Dear colleague,

Two electrons on a Holstein-Hubbard chain can bind on one site (the S0 bipolaron) or on neighbouring sites (the S1 bipolaron, a spin singlet). Below I derive which state is lowest at strong coupling, and how the mass of each pair grows with the coupling.

## Model and premises

With hopping $t>0$, Hubbard repulsion $U\ge 0$, phonon energy $\hbar\omega$ and dimensionless coupling $g$,

$$H=-t\sum_{i\sigma}(c^\dagger_{i\sigma}c_{i+1,\sigma}+\text{h.c.})+U\sum_i n_{i\uparrow}n_{i\downarrow}+\hbar\omega\sum_i b_i^\dagger b_i-g\hbar\omega\sum_i n_i(b_i+b_i^\dagger).$$

Here $n_i=n_{i\uparrow}+n_{i\downarrow}$, the polaron energy is $E_p=g^2\hbar\omega$, and zero-point energy is dropped. I work to second order in $t$, with $t\ll E_p$, and then take $g^2\gg1$ at fixed $E_p$, so that $te^{-g^2}\ll t^2/E_p$.

Completing the square on each site gives

$$\hbar\omega\, b^\dagger b-g\hbar\omega\, n(b+b^\dagger)=\hbar\omega(b^\dagger-gn)(b-gn)-E_p n^2 .$$

At $t=0$, two electrons on different sites therefore have energy $-2E_p$, and two on the same site have $U-4E_p$.

## What a hop does to the lattice

The phonon states of a site with $n$ electrons are $|m;n\rangle=D(gn)|m\rangle$, where $D(\alpha)=e^{\alpha(b^\dagger-b)}$. When an electron leaves,

$$\langle m;n-1|0;n\rangle=\langle m|D(g)|0\rangle=e^{-g^2/2}\frac{g^m}{\sqrt{m!}} .$$

If an electron then returns, the second overlap is the same number. If another one leaves instead, the second overlap is $\langle0|D(g)|m\rangle=e^{-g^2/2}(-g)^m/\sqrt{m!}$. The site that receives an electron obeys the same rule: the product of its two overlaps is $p_m=e^{-g^2}g^{2m}/m!$ when the second hop undoes the first, and $(-1)^mp_m$ when it repeats it.

For a hop and its reversal, two sites contribute. Their total phonon number $m$ then has a Poisson distribution of mean $2g^2$. Let $\langle\cdot\rangle_\mu$ be the Poisson average with mean $\mu$. Its relative width is $\mu^{-1/2}$, so for large $\mu$ and $A+\mu\hbar\omega>0$

$$\Big\langle\frac{1}{A+m\hbar\omega}\Big\rangle_\mu\to\frac{1}{A+\mu\hbar\omega}.$$

Terms with a vanishing or nearly vanishing denominator are left out of the average. They describe direct coupling to a nearly degenerate state, with an exponentially small amplitude because they lie in the far tail of the distribution.

Two-hop paths that change the final occupations also have exponentially small amplitudes. A site touched by one hop alone must stay in its phonon ground state and gives $e^{-g^2/2}$. The remaining case, the same bond crossed twice in the same direction, is computed below as $J_0$. Energies at order $t^2$ thus come from hops that are undone.

## Energies to second order

**Isolated polarons.** A hop to an empty neighbour has $A=0$ and $\mu=2g^2$, hence it lowers the energy by $t^2/(2E_p)$. Each polaron has two such hops, so two distant polarons have

$$E_\infty=-2E_p-\frac{2t^2}{E_p}.$$

At a separation of two sites or more, all four hops remain available at the same cost, so there is no interaction at this order.

**Neighbouring singlet.** Let $|a,b\rangle$ have the up electron on $a$ and the down electron on $b$. The singlet is $(|i,j\rangle+|j,i\rangle)/\sqrt2$. Its matrix element to each doubly occupied state, $|i,i\rangle$ or $|j,j\rangle$, is $-\sqrt2\,t$ before the phonon overlap is included. The double occupancy has $A=(U-4E_p)-(-2E_p)=U-2E_p$. Adding the mean phonon energy $2E_p$ gives the denominator $U$. The two intermediate states together yield $-4t^2/U$. Two outward hops survive and two are blocked, so

$$E_{S1}=-2E_p-\frac{t^2}{E_p}-\frac{4t^2}{U}.$$

The binding energy, before and after the large-$g^2$ limit, is

$$\Delta=E_\infty-E_{S1}=4t^2\Big\langle\frac{1}{U-2E_p+m\hbar\omega}\Big\rangle_{2g^2}-2t^2\Big\langle\frac{1}{m\hbar\omega}\Big\rangle_{2g^2}\to\frac{4t^2}{U}-\frac{t^2}{E_p}.$$

It is positive for $U<4E_p$.

**Neighbouring triplet.** In $(|i,j\rangle-|j,i\rangle)/\sqrt2$ the two amplitudes to each doubly occupied state cancel, and spin symmetry extends this to the other triplet components. What remains is the loss of the blocked hops, $+t^2/E_p$. The triplet is therefore unbound at this order for every $U$.

**On-site pair.** From $|i,i\rangle$ the matrix element to the singlet on each of the two neighbouring bonds is $-\sqrt2\,t$. Here $A=2E_p-U$, and the mean phonon energy $2E_p$ makes the denominator $4E_p-U$. For $U<4E_p$,

$$E_{S0}=U-4E_p-\frac{4t^2}{4E_p-U}.$$

## Phase diagram

The difference between the two pair energies is

$$E_{S0}-E_{S1}=U-2E_p+\frac{t^2}{E_p}+\frac{4t^2}{U}-\frac{4t^2}{4E_p-U}.$$

Near $U=2E_p$ the last two terms cancel to order $t^2$, so the crossing lies at

$$U_{01}=2E_p-\frac{t^2}{E_p}+O(t^4/E_p^3).$$

To leading order in $t/E_p$ the ground states are:

| Range of $U$ | Lowest two-electron state |
|---|---|
| $U<2E_p$ | S0 bipolaron |
| $2E_p<U<4E_p$ | S1 bipolaron, singlet |
| $U>4E_p$ | two unbound polarons |

## How the pairs move

Let a pair hop by one lattice constant $a$ with amplitude $-J$. Its band is $-2J\cos Ka$ and its mass is $m^*=\hbar^2/(2Ja^2)$, so the mass grows as $1/J$.

**S1.** To move from sites $(1,2)$ to $(2,3)$ there are two routes.

1. The leading electron goes $2\to3$, then the other goes $1\to2$. The electronic factor is $t^2$ and $A=0$.
2. The trailing electron goes $1\to2$, then one electron goes $2\to3$. The electronic factor is $(\sqrt2\,t)^2=2t^2$ and $A=U-2E_p$.

Sites 1 and 3 are each touched once and together give $e^{-g^2}$. Site 2 returns to its initial occupation and supplies a Poisson average of mean $g^2$. Hence

$$J_1=t^2e^{-g^2}\left[\Big\langle\frac1{m\hbar\omega}\Big\rangle_{g^2}+2\Big\langle\frac1{U-2E_p+m\hbar\omega}\Big\rangle_{g^2}\right]\to t^2e^{-g^2}\left[\frac1{E_p}+\frac{2}{U-E_p}\right].$$

The S1 mass grows as $e^{g^2}$.

**S0.** Both electrons cross the same bond in the same direction, so the signs $(-1)^m$ appear:

$$J_0=2t^2e^{-2g^2}\sum_{m=0}^\infty\frac{(-2g^2)^m}{m!}\,\frac{1}{2E_p-U+m\hbar\omega}.$$

For $U<2E_p$, set $u=U/2E_p$ and write each denominator as an integral over $e^{-s(\dots)}$. The sum over $m$ is then an exponential series:

$$J_0=\frac{2t^2}{\hbar\omega}\int_0^\infty e^{-2g^2\varphi(s)}\,ds,\qquad \varphi(s)=(1-u)s+1+e^{-s}.$$

The minimum of $\varphi$ is at $s=-\ln(1-u)$. By Laplace's method the S0 mass grows, apart from a power of $g$, as

$$e^{\kappa g^2},\qquad \kappa=2+2(1-u)\left[1-\ln(1-u)\right].$$

This exponent is $\kappa=4$ at $U=0$ and falls towards 2 as $U\to2E_p$. Throughout the S0 range it exceeds the S1 exponent, which is 1.

The exponential growth of the two masses, derived here from $J_1$ and $J_0$, is plotted as $t/J$, the pair mass in units of $\hbar^2/(2ta^2)$, against $g^2$ at fixed $E_p/t$ = 4. The S1 curve uses the phonon averages at an assumed $U/t$ = 10, and the S0 curves use the integral at $U=0$ and at an assumed $U/t$ = 4. On the logarithmic scale both S0 masses rise more steeply than the S1 mass, and the rise is steepest at $U=0$.

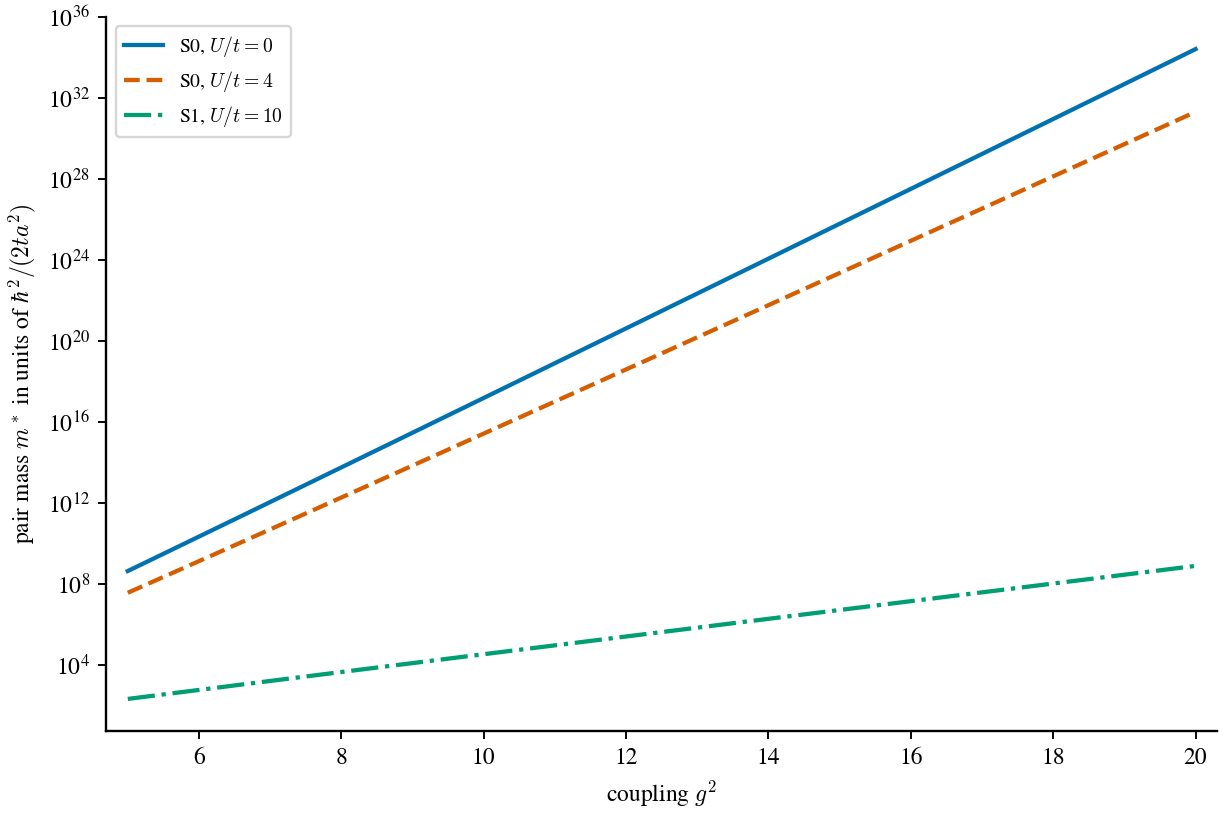

## Numerical illustration

Take the chain with $E_p/t$ = 4, and measure energies in units of $t$. The formula for $U_{01}$, without its higher-order terms, puts the S0–S1 crossing at $U/t$ = 7.75, and the second-order binding of S1 ends at $U/t$ = 16.0.

For a point inside the S1 range I assume $U/t$ = 10 and $g^2$ = 10, which fixes $\hbar\omega/t$ = 0.400. The limiting formula gives $\Delta/t$ = 0.150, and the phonon averages at this finite $g^2$ give 0.150. A neighbouring triplet is instead raised by $t^2/E_p$, or 0.250 in units of $t$, in the limiting formula.

Free polarons also gain energy from their own bands. To first order in $t$, each has hopping amplitude $te^{-g^2}$, so two of them gain $4te^{-g^2}$, which is 1.82 × 10⁻⁴ in units of $t$. This is less than one hundredth of the binding energy, so the S1 pair stays bound in this second-order calculation.

For the masses, the same $g^2$ gives $J_1/t$ = 2.87 × 10⁻⁵. For an S0 pair I assume $U/t$ = 4, where $\kappa$ = 3.69 and the integral gives $J_0/t$ = 3.63 × 10⁻¹⁶. The S0 pair at that smaller $U$ is therefore heavier than the S1 pair by a factor of 7.9 × 10¹⁰.